Anomalous scaling of slopes in Mullins–Herring growth: regrown Si grating ridges

PROBLEM

Long grating ridges are regrown at 700 °C. They are described by a model of a Si ridge whose kinetic parameters are assumed, so the numerical results belong to that model. The height h(x,y,t) is measured from the growing mean height. Here x runs along the ridge and y across it. The surface is flat at t = 0 and follows the linear Mullins–Herring equation

  ∂h/∂t = −K ∇⁴h + η₂,
  ⟨η₂⟩ = 0,
  ⟨η₂(x,y,t) η₂(x′,y′,t′)⟩ = 2D₂ δ(x−x′) δ(y−y′) δ(t−t′).

At the two sides of a ridge, ∂h/∂y = 0 and ∂³h/∂y³ = 0. The ends of the ridge are joined periodically.

Data:

• ridge width b = 100 nm, ridge length L = 1000 nm
• growth times t₁ = 600 s and t₂ = 9600 s
• observation window along the ridge l = 10 nm
• assumed smoothing coefficient at the growth temperature K = 1000 nm⁴/s
• assumed noise strength D₂ = 50 nm⁴/s
• assumed short-wave cutoff length a = 0.5 nm, used for the unpatterned area in part (e)

Find:

(a) the rms slope of the width-averaged ridge profile at both times;
(b) the rms width of that profile inside the window l, and its dependence on l and t;
(c) the roughness exponent α of the saturated ridge, for comparison with the local exponent found in (b);
(d) the time at which the rms slope is 1.25 times its value at t₁;
(e) the slope variance of a large unpatterned area with the same K and D₂, at both times.

SOLUTION

1. From the ridge to a one-dimensional profile

Average the height over the width: h(x,t) = (1/b) ∫₀ᵇ h(x,y,t) dy. The operator ∇⁴ contains ∂⁴/∂x⁴, 2∂⁴/∂x²∂y² and ∂⁴/∂y⁴. After averaging, the second term depends on ∂h/∂y at the sides and the third on ∂³h/∂y³ at the sides. Both vanish by the side conditions. What remains is

  h_t = −K h_xxxx + η.

The averaged noise has the correlation

  ⟨η(x,t) η(x′,t′)⟩ = (1/b²) ∫∫ 2D₂ δ(y−y′) dy dy′ δ(x−x′) δ(t−t′)
           = 2D δ(x−x′) δ(t−t′), with D = D₂/b.

Numerically,

  D = (50 nm⁴/s) / (100 nm) = 0.500 nm³/s.

From here to part (d), h means this averaged profile.

2. Spectrum

First take an infinitely long ridge; step 4 tests this replacement. The Fourier convention is

  h(x,t) = ∫ (dq/2π) e^(iqx) h_q(t),

with q running from −∞ to ∞. Each mode obeys dh_q/dt = −Kq⁴ h_q + η_q. With a flat start its solution is

  h_q(t) = ∫₀ᵗ e^(−Kq⁴(t−s)) η_q(s) ds.

Define the spectrum S by ⟨h_q h*_q′⟩ = 2π δ(q−q′) S(q,t). The delta function in time leaves one time integral:

  S(q,t) = 2D ∫₀ᵗ e^(−2Kq⁴(t−s)) ds = D [1 − e^(−2Kq⁴t)] / (Kq⁴).

The exponent defines a length

  ξ(t) = (2Kt)^(1/4).

Modes with qξ ≫ 1 have reached their stationary variance D/(Kq⁴). Modes with qξ ≪ 1 still have S = 2Dt to leading order.

3. Mean-square slope

Differentiation with respect to x multiplies each mode by iq. Hence

  m(t) = ⟨h_x²⟩ = ∫ (dq/2π) q² S(q,t)
     = (D/πK) ∫₀^∞ [1 − e^(−2Kq⁴t)] / q² dq.

The substitution p = qξ gives

  m = (Dξ/πK) J, J = ∫₀^∞ (1 − e^(−p⁴)) / p² dp.

The integrand behaves as p² near zero and as 1/p² at large p, so J converges without a cutoff. Integrate by parts. The boundary term −(1 − e^(−p⁴))/p vanishes at both limits, leaving

  J = 4 ∫₀^∞ p² e^(−p⁴) dp.

With y = p⁴, 4p² dp = y^(−1/4) dy, so J = Γ(3/4). The result is

  m(t) = D Γ(3/4) (2Kt)^(1/4) / (πK).

Its units are (nm³/s)(nm)/(nm⁴/s) = 1, as required for a squared slope. The mean-square slope grows as t^(1/4) and the rms slope as t^(1/8).

4. Part (a): numbers for the slope

At t₁:

  ξ₁ = (2 × 1000 nm⁴/s × 600 s)^(1/4) = 33.1 nm

  m₁ = (0.500 nm³/s × 1.23 × 33.1 nm) / (π × 1000 nm⁴/s)
    = 0.00646

  rms slope = √m₁ = 0.0803

At t₂:

  ξ₂ = 66.2 nm
  m₂ = 0.0129
  rms slope = √m₂ = 0.114

The time ratio is t₂/t₁ = 16. Its fourth root is 2, so the mean-square slope doubles and the rms slope rises by √2.

Now test the infinite-line formula against the finite ridge. On a periodic ridge the wave numbers are q_n = 2πn/L with nonzero integer n, and the integral over dq/2π becomes a sum divided by L. Positive and negative n contribute equally:

  m_L(t) = (DL/2π²K) Σ [1 − e^(−g n⁴)] / n², n = 1, 2, 3, …,
  g = (2πξ/L)⁴.

For the given ridge, this sum agrees with the formula of step 3 to within one part in a thousand at both times. The infinite-line result therefore serves for this ridge at t₁ and t₂.

5. Part (b): width inside a window

The local width w(l,t) is the rms deviation of h from its own mean within a window of length l. A variance is half the mean-square difference over all pairs of points, so

  w² = (1/2l²) ∫₀ˡ ∫₀ˡ G(|x−y|) dx dy,

where y now denotes a second position along the ridge and

  G(r) = ⟨[h(x+r) − h(x)]²⟩ = (2/π) ∫₀^∞ (1 − cos qr) S(q,t) dq.

Two points placed at random in the window have separation r with probability density 2(l−r)/l². The corresponding averages are

  ⟨r²⟩ = l²/6, ⟨r³⟩ = l³/10.

Upper bound. Since 1 − cos v ≤ v²/2, G(r) ≤ m r². Averaging over pairs gives

  w² ≤ m l²/12.

This is the variance of a straight line of squared slope m across the window.

Lower bound. The amount lost in replacing G by m r² is

  m r² − G(r) = (2/π) ∫₀^∞ (q²r²/2 − 1 + cos qr) S(q,t) dq.

The bracket is nonnegative, and S ≤ D/(Kq⁴). With v = qr,

  m r² − G(r) ≤ (2D r³/πK) ∫₀^∞ (cos v − 1 + v²/2) / v⁴ dv.

Two integrations by parts, whose boundary terms vanish, reduce the integral to (1/6) ∫₀^∞ (1 − cos v)/v² dv. A third reduces it to (1/6) ∫₀^∞ (sin v)/v dv = π/12. Thus the loss is at most (D/K) r³/6. Half its pair average is (D/K) l³/120, and

  m l²/12 − (D/K) l³/120 ≤ w² ≤ m l²/12.

Relative to the upper bound, the gap is

  D l/(10Km) = π l / [10 Γ(3/4) ξ].

It tends to zero as l/ξ → 0. In that limit

  w(l,t) = l √(m/12) ∝ l t^(1/8).

The local exponent, defined by w ∝ l^(α_loc) at fixed t, is therefore α_loc = 1. The prefactor keeps growing with time even though l stays fixed.

For the numerical width at finite l/ξ, average cos qr over the same pairs. This gives [sin(ql/2)/(ql/2)]², and hence

  w² = (Dξ³/πK) Φ(l/ξ),

  Φ(u) = ∫₀^∞ [(1 − e^(−p⁴))/p⁴] {1 − [sin(pu/2)/(pu/2)]²} dp.

To evaluate Φ, write the curly bracket as p²u²/12 minus a remainder. The first part gives Γ(3/4) u²/12. In the second part, the term 1 of 1 − e^(−p⁴) gives −πu³/120, as in the lower bound. For the term with e^(−p⁴), expand the remainder in powers of pu,

  p²u²/12 − 1 + [sin(pu/2)/(pu/2)]² = Σ (−1)^k 2(pu)^(2k)/(2k+2)!, k = 2, 3, 4, …,

and integrate term by term:

  Φ(u) = Γ(3/4) u²/12 − πu³/120 + Σ (−1)^k Γ((2k−3)/4) u^(2k) / [2 (2k+2)!].

The values below sum the terms k = 2 to 6.

Results for l = 10 nm:

  At t₁: lower bound 0.223 nm
      integral 0.223 nm
      upper bound 0.232 nm

  At t₂: lower bound 0.322 nm
      integral 0.322 nm
      upper bound 0.328 nm

The integral gives the ratio w(l,t₂)/w(l,t₁) = 1.442. The limiting law gives √2 = 1.414. The difference comes from the finite value of l/ξ, which is 0.302 at t₁ and 0.151 at t₂.

Even in the shortest windows the curve of w(l,t₂) stays above that of w(l,t₁). Both widths are plotted against the window length l for K = 1000 nm⁴/s and D = 0.500 nm³/s, together with the limiting law l √(m/12) at each time. Each width follows its limiting law for l ≪ ξ and falls clearly below it once l exceeds ξ.

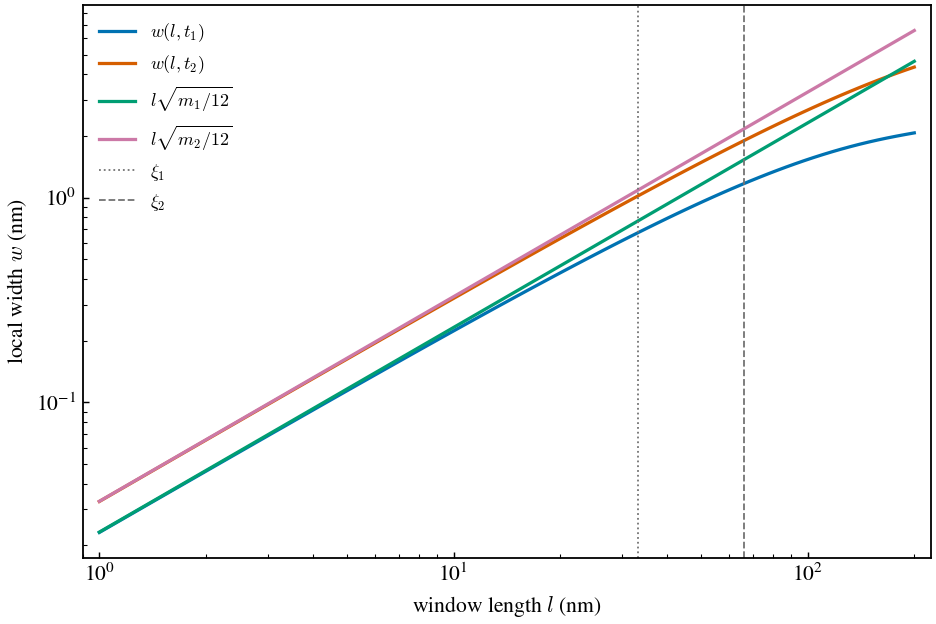

6. Part (c): exponent of the whole profile

For a window much longer than ξ on the infinite line, the sine term in Φ drops out. The full width W then follows from

  W² = (Dξ³/πK) ∫₀^∞ (1 − e^(−p⁴))/p⁴ dp
    = D Γ(1/4) ξ³ / (3πK).

The last integral again follows by parts. Thus W ∝ ξ^(3/2) ∝ t^(3/8). The formula gives W = 2.64 nm at t₁ and W = 7.47 nm at t₂.

Now let the ridge of length L grow until all modes with n ≠ 0 are stationary. The mode sum for its full width is

  W_s² = (2/L) Σ D/(K q_n⁴), n = 1, 2, 3, …
    = (D L³/8π⁴K) Σ 1/n⁴
    = (D/K) L³/720,

because Σ 1/n⁴ = π⁴/90. Therefore W_s ∝ L^(3/2), and the roughness exponent is α = 3/2.

The stationary mean-square slope follows in the same way from Σ 1/n² = π²/6:

  m_s = (D/K) L/12.

For l/L → 0 the local width of the saturated ridge is consequently

  w = l √(m_s/12) = (l/12) √(DL/K).

It depends on the ridge length although the window is fixed. The scaling is anomalous in this sense: α_loc = 1, while α = 3/2. During growth, the missing factor of length to the power 1/2 is supplied by ξ^(1/2) ∝ t^(1/8). After saturation it is supplied by L^(1/2).

The variance of the slowest mode relaxes with the time constant

  τ = (1/2)(L/2π)⁴/K = 3.21 × 10⁵ s.

This is longer than t₂, so the given ridge has not saturated at either growth time.

7. Part (d): a prescribed increase of the slope

From step 3, √m ∝ t^(1/8). To multiply the rms slope by f = 1.25, the growth time must be multiplied by f⁸:

  t = f⁸ t₁ = 5.96 × 600 s = 3580 s.

This time lies between t₁ and t₂.

8. Part (e): the unpatterned area

On a large area the slope has two components, and the quantity sought is M(t) = ⟨|∇h|²⟩. The derivation of step 2 holds for each wave vector with D replaced by D₂ and q = |q|. Keep wave vectors with |q| ≤ Λ = π/a. In polar coordinates,

  M(t) = ∫ d²q/(2π)² q² D₂ [1 − e^(−2Kq⁴t)]/(Kq⁴)
     = (D₂/2πK) ∫₀^Λ [1 − e^(−2Kq⁴t)]/q dq.

At large q the integrand falls as 1/q. The integral would diverge logarithmically without the cutoff. With y = 2Kq⁴t and X = 2KΛ⁴t, dq/q = dy/(4y), so

  M(t) = (D₂/8πK) ∫₀^X (1 − e^(−y))/y dy
     = (D₂/8πK) [ln X + γ + E₁(X)].

Here γ is Euler's constant and E₁(X) = ∫_X^∞ e^(−y)/y dy. Since E₁(X) < e^(−X)/X, this term vanishes as X grows. The time-dependent part for X ≫ 1 is (D₂/8πK) ln t.

The numerical values are

  Λ = π/(0.5 nm) = 6.28 nm⁻¹
  X₁ = 2 × 1000 nm⁴/s × (6.28 nm⁻¹)⁴ × 600 s = 1.87 × 10⁹
  D₂/(8πK) = 0.00199
  M(t₁) = 0.0436
  M(t₂) = 0.0491

The E₁ term changes no printed digit at this X₁. The increase is

  M(t₂) − M(t₁) = (D₂/8πK) ln(t₂/t₁) = 0.00552.

The slope variance of the unpatterned area rises by the factor 1.13, whereas that of the ridge profile rises by the factor 2. The cutoff affects M itself but cancels from its increase when X₁ ≫ 1.

ANSWERS

(a) The rms slope is 0.0803 at t₁ and 0.114 at t₂.

(b) The width in the 10 nm window is 0.223 nm at t₁ and 0.322 nm at t₂. For l ≪ ξ it follows w ∝ l t^(1/8).

(c) The roughness exponent is α = 3/2, while the local exponent is α_loc = 1.

(d) The rms slope reaches 1.25 times its value at t₁ after 3580 s.

(e) The slope variance of the unpatterned area is 0.0436 at t₁ and 0.0491 at t₂, with logarithmic growth in time.

These results use the linear equation, white noise and a flat start. The ridge results also use the stated side conditions and periodic ends. The growth laws for the ridge use ξ ≪ L, and the local law additionally uses l ≪ ξ.